CHARGE PER UNIT TRACK LENGTH FROM LINEAR ENERGY TRANSFER

1. Conventions and statement

An ion moves on a straight track, coordinate x, through a homogeneous semiconductor of mass density ρ and band gap E_g. The elementary charge is e > 0. Energies lost and numbers of pairs are means over many passages.

The kinetic energy E of the ion falls as

−dE/dx = ρS.   (1)

ρS is the linear energy transfer (LET), an energy per length. S is the LET per unit density, or electronic mass stopping power, quoted in MeV cm²/mg. It counts energy transfers of all sizes to electrons. Losses to nuclear recoil and to radiation are set to zero.

The lost energy frees N electron–hole pairs. Write Q = eN. The holes carry +Q and the electrons −Q, so the track as a whole is neutral. Q is counted after the carriers have cooled and before any recombine. No applied field does work on them during that time.

To be shown: the charge of each sign per unit track length is

λ ≡ dQ/dx = eρS/w,   (2)

where w is the pair energy, the mean energy spent per pair.

Route A gets (2) from energy conservation in a slab and follows no single collision. Route B counts pairs collision by collision and uses no energy balance of the slab.

2. Route A: energy balance of a slab

Step A1. Local conservation law.

Let u be the energy density of the excited carriers. Each pair contributes E_g plus the kinetic energies of its electron and hole, measured from the band edges. Let J be the flux of this energy, p the power density supplied by the ion, and q the power density passed to the lattice as phonons. With no emission of light,

∂u/∂t + ∇·J = p − q.   (3)

Step A2. Integration.

Take a slab between x and x + Δx, wide enough that no carrier leaves through its sides. Integrate (3) over the slab, and over time from before the passage until the carriers have cooled. The divergence theorem gives

U + Φ(x + Δx) − Φ(x) = ρS Δx − H.   (4)

U is the carrier energy left in the slab and H is the heat given to its lattice. Φ(x) is the net energy that carriers take across the plane x in the forward direction. The source term is ρS Δx by (1).

Step A3. Uniform track.

Premise: the material and S are constant over the distance that excited carriers travel. Each plane is then equivalent to the next, so

Φ(x + Δx) = Φ(x).

Fast electrons that leave the slab are replaced by others that enter. The same symmetry holds for the number of carriers, so the number ΔN of pairs found in the slab equals the number freed in it. Equation (4) becomes

ρS Δx = U + H.   (5)

Step A4. Stored energy.

The kinetic energy of a cooled carrier is set to zero. Each pair then holds the gap energy:

U = E_g ΔN.   (6)

Step A5. Heat.

Split H into two parts.

(i) Carriers still able to ionise emit optical phonons, all taken to have the energy ħω. Let r be the number emitted in this stage per pair freed. This part is rħω ΔN.

(ii) Each carrier ends by falling below the ionisation threshold, and its remaining kinetic energy goes to the lattice. Let K be the mean of that energy over electrons and holes. There are 2ΔN carriers, so this part is 2K ΔN.

Together,

H = (rħω + 2K) ΔN.   (7)

Step A6. Result.

Insert (6) and (7) in (5):

ρS Δx = w ΔN,   w = E_g + 2K + rħω.   (8)

Premise: K and r are constants of the material, independent of the ion and its energy. Then w is such a constant too. Divide (8) by wΔx and multiply by e:

dQ/dx = e ΔN/Δx = eρS/w.

This is (2).

Two consequences follow from (8). The fraction of the lost energy stored in pairs is E_g/w, and the rest is heat. Since K and r are not negative, w ≥ E_g and λ ≤ eρS/E_g.

3. Route B: counting collisions and cascades

Step B1. Collision spectrum.

Let n_e be the density of target electrons and dσ/dT the cross-section per electron for an energy transfer T. The mean number of collisions per unit length and per unit T is

φ(T) = n_e dσ/dT.

The number of collisions per length and the energy lost per length are its first two moments:

ν = ∫ φ(T) dT,   ρS = ∫ T φ(T) dT.   (9)

Both are taken to be finite. The mean transfer is ⟨T⟩ = ρS/ν.

Let m(T) be the mean number of pairs that result from one transfer T. Premise: the cascades of different collisions do not affect one another. Their yields then add:

λ = e ∫ m(T) φ(T) dT.   (10)

Step B2. Model of one cascade.

Treat T as a budget spent in a sequence of steps. Each step frees one pair and costs an energy X ≥ E_g, made up of the gap energy and the heat that goes with that pair. The costs are independent random variables with a common probability density f(X), which depends neither on T nor on the budget left. Define

w = ∫ X f(X) dX,   D = ∫ (X − w)² f(X) dX,

with the variance D finite. In this route w is the mean cost of a step. The cascade stops at the first step that would overdraw the budget. That step frees no pair, and the unspent energy becomes heat.

Step B3. Equation for the yield.

Condition on the first cost X. If X > T, no pair is freed. If X ≤ T, one pair is freed and an equivalent cascade starts with the budget T − X. Hence

m(T) = ∫₀^T f(X) [1 + m(T − X)] dX.   (11)

This is a renewal equation.

Step B4. Laplace transform.

For s > 0 write F(s) = ∫₀^∞ exp(−sX) f(X) dX, and let M(s) be the transform of m(T). The running integral of f transforms to F/s and the convolution to FM. So (11) gives M = F/s + FM, or

M(s) = F/[s(1 − F)] = (1/s) [1/(1 − F) − 1].   (12)

Step B5. Large transfers.

Large T corresponds to small s. Expand F in the moments of f:

F = 1 − ws + (w² + D)s²/2 + …

1 − F = ws [1 − (w² + D)s/(2w) + …]

1/(1 − F) = 1/(ws) + (w² + D)/(2w²) + …

Insert this in (12):

M(s) = 1/(ws²) + κ/s + …,   κ = (D − w²)/(2w²).   (13)

The inverse transform of 1/s² is T and that of 1/s is 1. For costs with a density and a finite variance, the renewal theorem states that the remainder tends to zero as T → ∞. Therefore

m(T) → T/w + κ.   (14)

The yield becomes linear in T. Its slope is fixed by the mean cost, and the spread of the costs enters the constant κ.

Step B6. Bounds for any transfer.

Include the step that overdraws the budget. The mean number of steps is then m + 1, and their summed cost exceeds T by an overshoot R ≥ 0. For independent, identically distributed positive costs, Wald's identity gives

w(m + 1) = T + ⟨R⟩.

With finite variance, Lorden's inequality gives ⟨R⟩ ≤ (w² + D)/w. Thus, for every T ≥ 0,

−1 ≤ m(T) − T/w ≤ D/w².   (15)

Step B7. Sum over collisions.

Write m = T/w + (m − T/w) in (10). By (9) the first term integrates to eρS/w, whatever the shape of φ. So

λ = (eρS/w)(1 + δ),

δ = [w/(ρS)] ∫ [m(T) − T/w] φ(T) dT.   (16)

Apply (15) under the integral and use ν/(ρS) = 1/⟨T⟩:

−w/⟨T⟩ ≤ δ ≤ D/(w⟨T⟩).   (17)

For a given f, both bounds vanish as ⟨T⟩/w → ∞. In that limit

dQ/dx = eρS/w.

This is (2) again. If the form (14) is used over the whole spectrum, the leading correction is

δ = κw/⟨T⟩.   (18)

Step B8. A cascade solved in closed form.

Let the cost be the gap plus an exponentially distributed heat of mean b:

f(X) = (1/b) exp[−(X − E_g)/b] for X ≥ E_g, and f = 0 below.

Then

F(s) = exp(−sE_g)/(1 + bs),   w = E_g + b,   D = b²,

κ = (b² − w²)/(2w²) < 0.

Expand (12) as a geometric series, M = (F + F² + …)/s. The power Fⁿ is the transform of a gamma density of order n shifted by nE_g, and the factor 1/s integrates it up to T. Hence

m(T) = Σ P(n, (T − nE_g)/b),   (19)

P(n, z) = [1/(n − 1)!] ∫₀^z tⁿ⁻¹ exp(−t) dt.

The sum runs over the integers n ≥ 1 with nE_g < T. The choice b = 2K + rħω makes the mean cost equal to the w of (8).

4. Argon ion crossing a model GaAs transistor

Inputs.

Compiled values for GaAs: E_g = 1.42 eV at 300 K (Wing 2021), and a longitudinal optical phonon wavenumber of 293 cm⁻¹ (Han 2011, temperature not stated). The latter gives ħω = 36.3 meV.

Assumed parameters of the model: ρ = 5 g/cm³, K = 1 eV, r = 30, and S = 10 MeV cm²/mg for the ion. The results below belong to this model.

Given: an argon ion of mass M_i = 40 amu and energy E₀ = 160 MeV. It crosses the sensitive layer of the transistor, of thickness d = 1 μm. The layer is taken to lie inside a thicker body of the same material, as step A3 requires.

Route A.

Equation (8) gives w = 4.51 eV, of which 31.5 % is stored in the pair. Then

ρS = 5 MeV/μm,

dN/dx = 1.11 × 10⁶ pairs per μm,

λ = 178 fC/μm.

In practical units (2) reads

λ = 16.0 fC/μm × (ρ in g/cm³)(S in MeV cm²/mg)/(w in eV).

In this model each MeV cm²/mg therefore frees 17.8 fC/μm of each sign.

Route B.

Use the cascade of step B8 with b = 3.09 eV, so that κ = −0.265. The sum (19) compares with the line (14) as follows.

T = 2 eV:   sum 0.1711,   line 0.1782
T = 5 eV:   sum 0.8435,   line 0.8434
T = 10 eV:   sum 1.9521,   line 1.9521
T = 20 eV:   sum 4.1695,   line 4.1695

The sum (19) is compared in the figure with the line (14) and with the proportional yield T/w that underlies (2), for E_g = 1.42 eV and b = 3.09 eV. The sum is zero up to the gap and follows the line closely from about 2E_g onward. It then stays 0.265 of a pair per collision below T/w, and this constant deficit gives the correction (18).

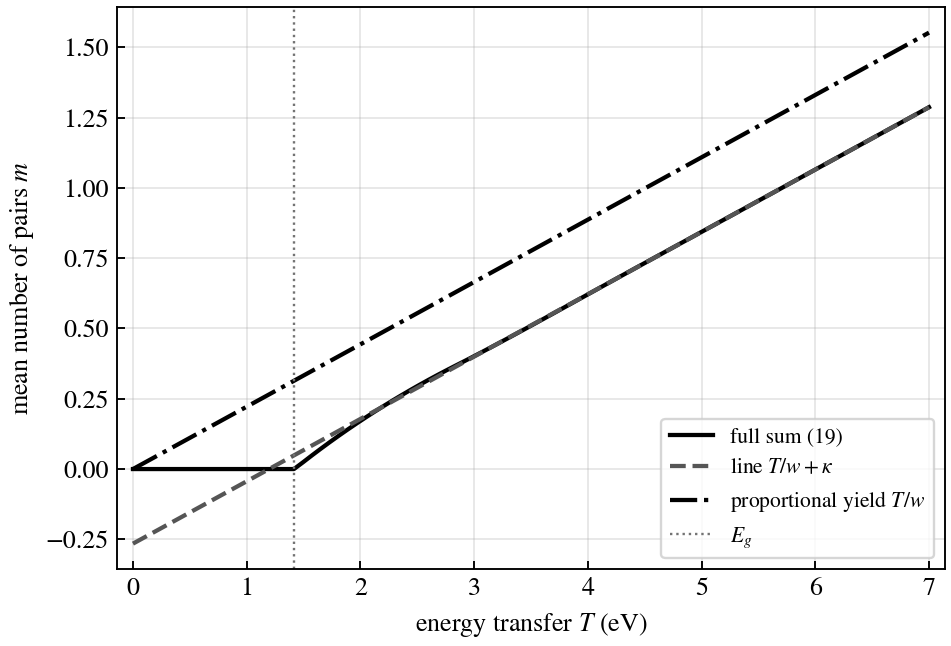

Assume the spectrum φ = A/T² for T₁ ≤ T ≤ T₂ and zero outside, with an assumed lower limit T₁ = 20 eV. For T₂ take the transfer in a head-on, nonrelativistic collision with a free electron of mass m_e at rest:

T₂ = 4m_e M_i E₀/(M_i + m_e)² = 8.78 keV.

The moments (9) are ν = A(1/T₁ − 1/T₂) and ρS = A ln(T₂/T₁). The second fixes A from the assumed S. Their ratio is

⟨T⟩ = T₁T₂ ln(T₂/T₁)/(T₂ − T₁) = 122 eV,

and there are ν = 4.10 × 10⁴ collisions per μm.

By (17), δ lies between −3.7 % and +1.7 %. Using the line (14) from T₁ upward, (18) gives δ = −0.98 % and λ = 176 fC/μm, against 178 fC/μm from (2).

Charge in the layer.

A track at an angle θ to the normal of a laterally wide layer has the length ℓ = d/cos θ inside it. At constant S, (2) gives

Q = eρSd/(w cos θ).   (20)

This is 178 fC at normal incidence and 355 fC at θ = π/3.

If S varies along the path and (2) is applied at each point, (1) gives

Q = (e/w) ∫ ρS dx = e(E_in − E_out)/w,

where E_in and E_out are the energies of the ion on entry and exit. As a model assume S(E) = S₀E₀/E, with S₀ the value above and E_in = E₀. Then (1) integrates to E² = E₀² − 2ρS₀E₀x. With ε = ρS₀ℓ/E₀ < 1/2,

Q = (eE₀/w)[1 − √(1 − 2ε)] = (eρS₀ℓ/w) × 2/[1 + √(1 − 2ε)].

At normal incidence ε = 0.0312, and Q exceeds the constant-S value by 1.6 %.

Threshold for an upset.

Assume that a circuit node collects the fraction η = 0.5 of the charge of one sign, and that it changes state when the collected charge reaches an assumed Q_c = 20 fC. Setting ηQ = Q_c in (20) gives the threshold LET

S_c = wQ_c cos θ/(ηeρd).

At normal incidence S_c = 2.25 MeV cm²/mg. The argon ion has S > S_c and upsets the model node.

5. What each route assumes

Both routes:

• The medium is homogeneous and the track straight.
• S is the electronic stopping power, with nuclear and radiative losses set to zero.
• Carriers are freed in pairs, one electron and one hole at a time.
• Pairs are counted before recombination, and no field adds energy. Equation (2) thus gives the charge freed, and the charge collected needs the further factor η.

Route A:

• Energy is conserved and ends as gap energy or as heat, with the cooled carriers at the band edges.
• The track is uniform over the travel distance of the carriers, and none escape sideways. This removes the flux terms from (4).
• K and r do not depend on the ion or its energy. The proportionality of λ to S rests on this premise.
• No collision spectrum and no statistical law for the cascade are needed. The route expresses w through E_g, K, r and ħω.

Route B:

• The loss occurs in separate collisions with finite ν and ⟨T⟩, and their cascades are independent.
• The pairs of a cascade are assigned to the point of its collision. On a uniform track this leaves the number per length unchanged.
• The step costs are independent and identically distributed, with a density and a finite variance.
• The mean transfer is large: ⟨T⟩ ≫ w and ⟨T⟩ ≫ D/w. By (17) these conditions make δ small.
• No division of the heat into K and rħω is needed. The linear yield (14) is derived, and (17) bounds the departure from (2) for any spectrum.

The condition on ⟨T⟩ cannot be dropped. If all transfers lie below E_g, (11) gives m = 0, so that λ = 0 although S > 0.

Relation between the two pair energies:

In route A, w is the total energy lost divided by the number of pairs. In route B, w is the mean cost of one step. By (16), the energy per pair that route A would record for the cascades of route B is

ρS/(dN/dx) = w/(1 + δ).

For the argon model, with δ from (18), this is 4.55 eV, against a mean step cost of 4.51 eV. The collision spectrum enters this ratio through δ. As ⟨T⟩/w → ∞, δ vanishes and the two pair energies coincide, so the cascade model of route B yields the constant pair energy that route A takes as a premise.